Natural resonance weights as a convex quadratic programme, with the allyl cation and anion

1. Premises and conventions

I work in a real orthonormal orbital basis χ_1, …, χ_m. The density matrix G is spin-summed, so G_ii is the population of χ_i and G_ij is the bond order between χ_i and χ_j. I take the state to be a closed-shell determinant with N electrons. If C holds its N/2 orthonormal occupied orbitals as columns, then

G = 2 C Cᵀ, G² = 2G, Tr G = N, Tr G² = 2N.

A resonance structure a is also a closed-shell determinant with N electrons. Its occupied orbitals are localised: a bond between i and j is the doubly occupied orbital (χ_i + χ_j)/√2, and a lone pair on i is the doubly occupied χ_i. Its density matrix G_a therefore satisfies the same four relations.

For symmetric matrices I use the inner product Tr[XY] and the Frobenius norm ‖X‖² = Tr[X²]. The fitted matrix is the weighted average

M(w) = Σ_a w_a G_a, with w_a ≥ 0 and Σ_a w_a = 1.

These conditions on w define the simplex. I define the resonance weights as the point of the simplex that minimises

F(w) = ‖G − M(w)‖².

Squaring is increasing for non-negative numbers, so minimising F is the same as minimising the distance itself.

2. Why this is a convex quadratic programme

I set S_ab = Tr[G_a G_b] and b_a = Tr[G G_a]. Expanding the square gives

F(w) = wᵀS w − 2 bᵀw + Tr G².

The Hessian is 2S. For any real vector v,

vᵀS v = ‖Σ_a v_a G_a‖² ≥ 0,

so S is positive semidefinite and F is convex. The constraints are linear. This is a convex quadratic programme. A minimum exists because F is continuous and the simplex is closed and bounded.

Uniqueness needs one more step. Let w and w′ both be minimisers with value F_min. The parallelogram identity gives, at their midpoint,

F((w + w′)/2) = F_min − ¼ ‖M(w) − M(w′)‖².

The midpoint lies in the simplex, so its F cannot be below F_min. Hence M(w) = M(w′): the fitted matrix is unique. The weights are unique too if Σ_a v_a G_a = 0 together with Σ_a v_a = 0 forces v = 0.

3. The test for a minimum

I define half the gradient,

g_a = (S w − b)_a = Tr[(M − G) G_a].

Claim: a point w of the simplex is a minimiser if and only if there is a number μ with g_a = μ wherever w_a > 0, and g_a ≥ μ wherever w_a = 0.

Sufficiency. For any other point u of the simplex,

F(u) − F(w) = 2 Σ_a g_a (u_a − w_a) + (u − w)ᵀS(u − w).

The last term is non-negative. Since Σ_a (u_a − w_a) = 0, I may subtract μ from every g_a in the first term. The products (g_a − μ) w_a all vanish, which leaves 2 Σ_a (g_a − μ) u_a ≥ 0. So F(u) ≥ F(w).

Necessity. Suppose w_a > 0 and some g_c < g_a. I move a small weight τ > 0 from a to c. The change in F is

2τ(g_c − g_a) + τ² ‖G_c − G_a‖²,

which is negative for small enough τ. So w was not a minimiser. At a minimiser, every structure with positive weight therefore has the smallest g, and this common value is μ.

4. Two structures

Let G_1 ≠ G_2 and write the weights as w and 1 − w. Then

G − M = (G − G_2) − w (G_1 − G_2),

F(w) = ‖G − G_2‖² − 2w Tr[(G − G_2)(G_1 − G_2)] + w² ‖G_1 − G_2‖².

Completing the square puts the minimum over all real w at

w° = Tr[(G − G_2)(G_1 − G_2)] / Tr[(G_1 − G_2)²].

F is a parabola that opens upwards. It falls up to w° and rises after it. On the interval from 0 to 1 the minimum is therefore at w° if w° lies inside, at 0 if w° < 0, and at 1 if w° > 1. This is the clipped formula

w_1 = min(1, max(0, w°)), w_2 = 1 − w_1.

Both structures have norm squared 2N, so ‖G_1 − G_2‖² = 4N − 2S_12. The numerator is b_1 − b_2 − S_12 + 2N, and the formula simplifies to

w° = ½ + (b_1 − b_2)/‖G_1 − G_2‖².

Two structures that overlap equally with G get equal weights.

5. Why a residual remains

Because every structure has norm squared 2N,

Tr[G_a G_c] = 2N − ½ ‖G_a − G_c‖².

I insert this in ‖M‖² = Σ_ac w_a w_c Tr[G_a G_c] and use Σ_a w_a = 1:

‖M‖² = 2N − ½ Σ_ac w_a w_c ‖G_a − G_c‖².

If two different density matrices carry positive weight, then ‖M‖² < 2N. But ‖G‖² = 2N, so M ≠ G. If M does equal G, all structures with positive weight share one density matrix, and that matrix is G. Thus F_min = 0 if and only if G is itself one of the G_a. In every other case the average leaves a residual, whatever the weights.

6. The allyl ions: reducing the programme

The basis is now the three carbon π orbitals χ_1, χ_2, χ_3 in chain order, taken as orthonormal. The cation has N = 2 and the anion N = 4. I label each structure by the atom k that carries the ionic charge. The other two atoms share the π bond:

structure 1: charge on C1, bond C2–C3
structure 2: charge on C2, long bond C1–C3
structure 3: charge on C3, bond C1–C2

In the cation, atom k is empty. In the anion, it holds a lone pair.

For the density matrix G, let t_k be the size of the π charge on atom k, counted as positive in the sense of the ion: t_k = 1 − G_kk in the cation and t_k = G_kk − 1 in the anion. In both cases Σ_k t_k = 1. Let p_k be the bond order between the two atoms other than k, so p_1 = G_23, p_2 = G_13, p_3 = G_12. I write P = p_1 + p_2 + p_3.

In the average M, the charge on atom k comes from structure k alone and equals w_k. The bond order opposite atom k also comes from structure k alone and also equals w_k. Each off-diagonal element occurs twice in the trace, so

F = Σ_k [(t_k − w_k)² + 2(p_k − w_k)²].

This holds for both ions. One weight has to serve as a charge and as a bond order at once.

Now I complete the square for each k, with m_k = (t_k + 2p_k)/3:

F = 3 Σ_k (w_k − m_k)² + (2/3) Σ_k (t_k − p_k)².

The m_k sum to (1 + 2P)/3, not in general to 1. I shift all three equally to restore the sum:

w_k° = m_k + (1 − Σ_l m_l)/3 = (2 + 3t_k + 6p_k − 2P)/9.

For weights that sum to 1, the differences w_k − w_k° sum to zero. The cross term with the constant shift then vanishes, and

F = 3 Σ_k (w_k − w_k°)² + (4/9)(1 − P)² + (2/3) Σ_k (t_k − p_k)².

The last two terms do not depend on the weights. The programme has become the search for the point of the simplex nearest to w°, and its solution is unique. If all w_k° ≥ 0, then w = w°.

The other case I need is z = w_2° < 0 with w_1° + z/2 ≥ 0 and w_3° + z/2 ≥ 0. My candidate is

w_1 = w_1° + z/2, w_2 = 0, w_3 = w_3° + z/2.

It lies in the simplex. For any point u of the simplex,

Σ_k (u_k − w_k°)² − Σ_k (w_k − w_k°)² = Σ_k (u_k − w_k)² + 2 Σ_k (u_k − w_k)(w_k − w_k°).

The last sum is (z/2)(u_1 + u_3 − 1) − z u_2 = −(3/2) z u_2 ≥ 0. So the candidate is the minimiser. Substituting w_k° gives

w_1 = ½ + [(t_1 − t_3) + 2(p_1 − p_3)]/6.

This is the two-structure formula of section 4 for structures 1 and 3, with b_1 − b_3 = (t_1 − t_3) + 2(p_1 − p_3) and ‖G_1 − G_3‖² = 6.

7. The symmetric ions

In the Hückel model I take equal Coulomb integrals α and one resonance integral β < 0 between neighbours. The lowest orbital is ψ = (1, √2, 1)/2 and the next is (1, 0, −1)/√2. The cation fills the first, the anion both. Then

cation: t = (½, 0, ½), p = (1/√2, ½, 1/√2)
anion: t = (½, 0, ½), p = (1/√2, −½, 1/√2)

The ions differ in the sign of the 1,3 bond order, and this decides the fate of the long-bond structure:

cation: w_2° = (4 − 2√2)/9 > 0
anion: w_2° = −2√2/9 < 0

For the cation the constraints w_k ≥ 0 are inactive, and

w_1 = w_3 = (5 + 2√2)/18, w_2 = (4 − 2√2)/9, F_min = 13/6 − 10√2/9.

For the anion the long-bond structure is removed, and

w_1 = w_3 = ½, w_2 = 0, F_min = 7/2 − 2√2.

The anion fit gives a neighbour bond order of ½ where the density matrix has 1/√2.

The cation's curve has its lowest point to the right of w_2 = 0, the anion's to the left, where the weight would be negative. The curves show F against w_2 for the two symmetric ions, with the remaining weight shared equally, w_1 = w_3 = (1 − w_2)/2. On the allowed side the anion's curve only rises, so its constrained minimum sits at the boundary w_2 = 0.

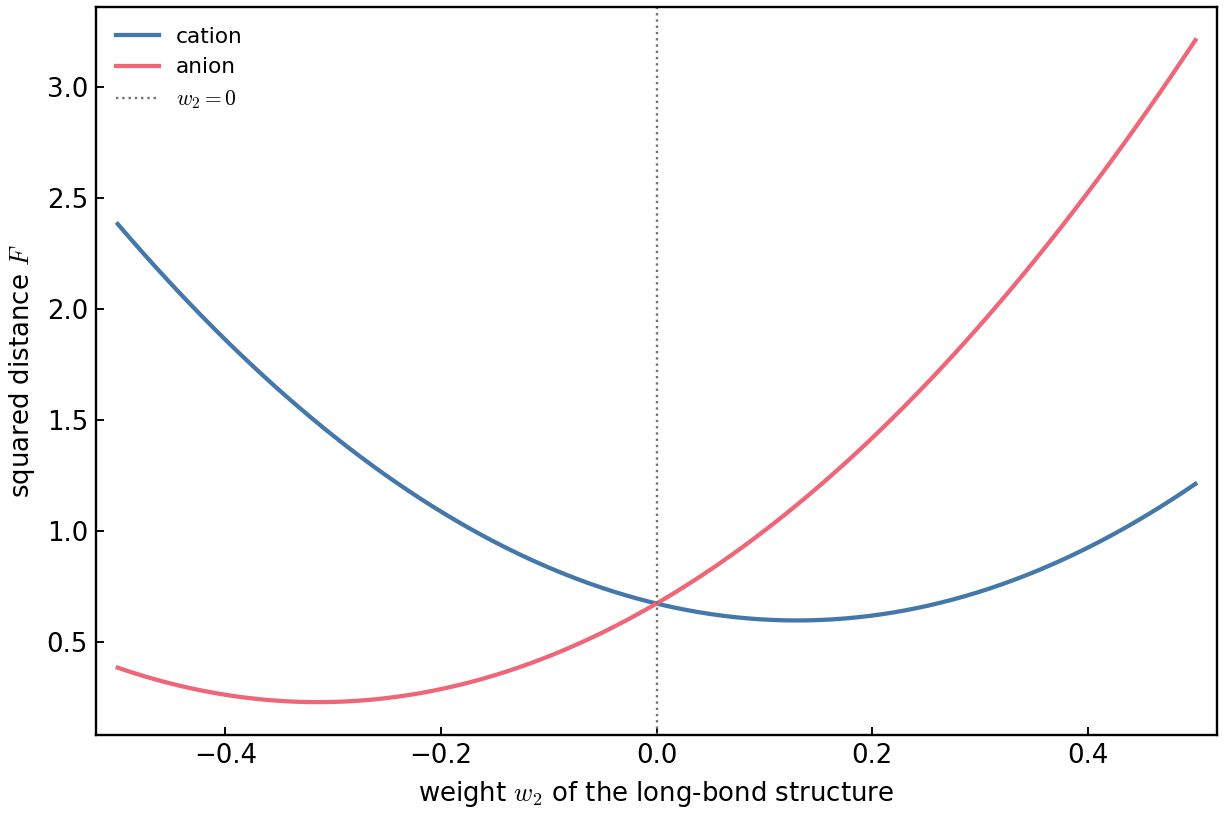

The missing part can be written down for the cation. Let φ_k be the normalised bond orbital of structure k, so G_k = 2φ_kφ_kᵀ. Then

ψ = ½ φ_1 + (1/√2 − ½) φ_2 + ½ φ_3.

With c_k for these coefficients,

G = 2ψψᵀ = Σ_k c_k² G_k + 2 Σ_{k≠l} c_k c_l φ_k φ_lᵀ.

The second sum contains the interference between structures. An average of density matrices has no such terms. The c_k² are not resonance weights either: the bond orbitals overlap, φ_kᵀφ_l = ½, so normalisation reads Σ_k c_k² + Σ_{k<l} c_k c_l = 1. All c_k are positive, hence Σ_k c_k² < 1.

8. Numerical illustration: allyl ions with one shifted terminal carbon

To make the two terminal structures unequal, I lower the Coulomb integral of C1 to α + ηβ, with an assumed η = 0.5. The same η serves for both ions, so the results belong to this model.

An orbital of energy α + xβ with coefficients (c_1, c_2, c_3) obeys

ηc_1 + c_2 = x c_1, c_1 + c_3 = x c_2, c_2 = x c_3.

With c_3 = 1 the last two equations give c_2 = x and c_1 = x² − 1. The first becomes

f(x) = (x − η)(x² − 1) − x = 0.

Since f(−1) = 1 and f(1) = −1, there is one root below −1, one between −1 and 1, and one above 1. With β < 0 the largest root is the lowest orbital. The outer roots are

x_+ = 1.571 and x_− = −1.313.

Let n_± be the norms squared of the vectors v_± = (x_±² − 1, x_±, 1). The cation fills the lowest orbital, and the anion fills all but the highest:

G(cation) = 2 v_+v_+ᵀ/n_+
G(anion) = 2·1 − 2 v_−v_−ᵀ/n_−

where 1 in the second line is the unit matrix. Reading off charges and opposite bond orders, I get

Cation
k = 1: t = 0.234, p = 0.559, w° = 0.250
k = 2: t = 0.122, p = 0.522, w° = 0.188
k = 3: t = 0.644, p = 0.820, w° = 0.561

Anion
k = 1: t = 0.677, p = 0.808, w° = 0.776
k = 2: t = -0.061, p = -0.446, w° = -0.306
k = 3: t = 0.384, p = 0.585, w° = 0.530

All three cation values are positive, so they are the weights. In the anion w_2° is negative. I set w_2 = 0 and use the two-structure formula:

cation: w = (0.250, 0.188, 0.561), F_min = 0.559
anion: w = (0.623, 0, 0.377), F_min = 0.560

The test of section 3 confirms the anion result. The half-gradients are g_1 = g_3 = -0.425 and g_2 = 0.953. The excluded structure has the larger one, so giving it weight would raise F.

The shift draws electrons to C1. The cation therefore puts its largest weight on structure 3, with the positive charge on C3, while the anion favours structure 1, with the lone pair on C1. The C1–C2 bond order shows the residual: the fit gives 0.561 against 0.820 in the cation, and 0.377 against 0.585 in the anion.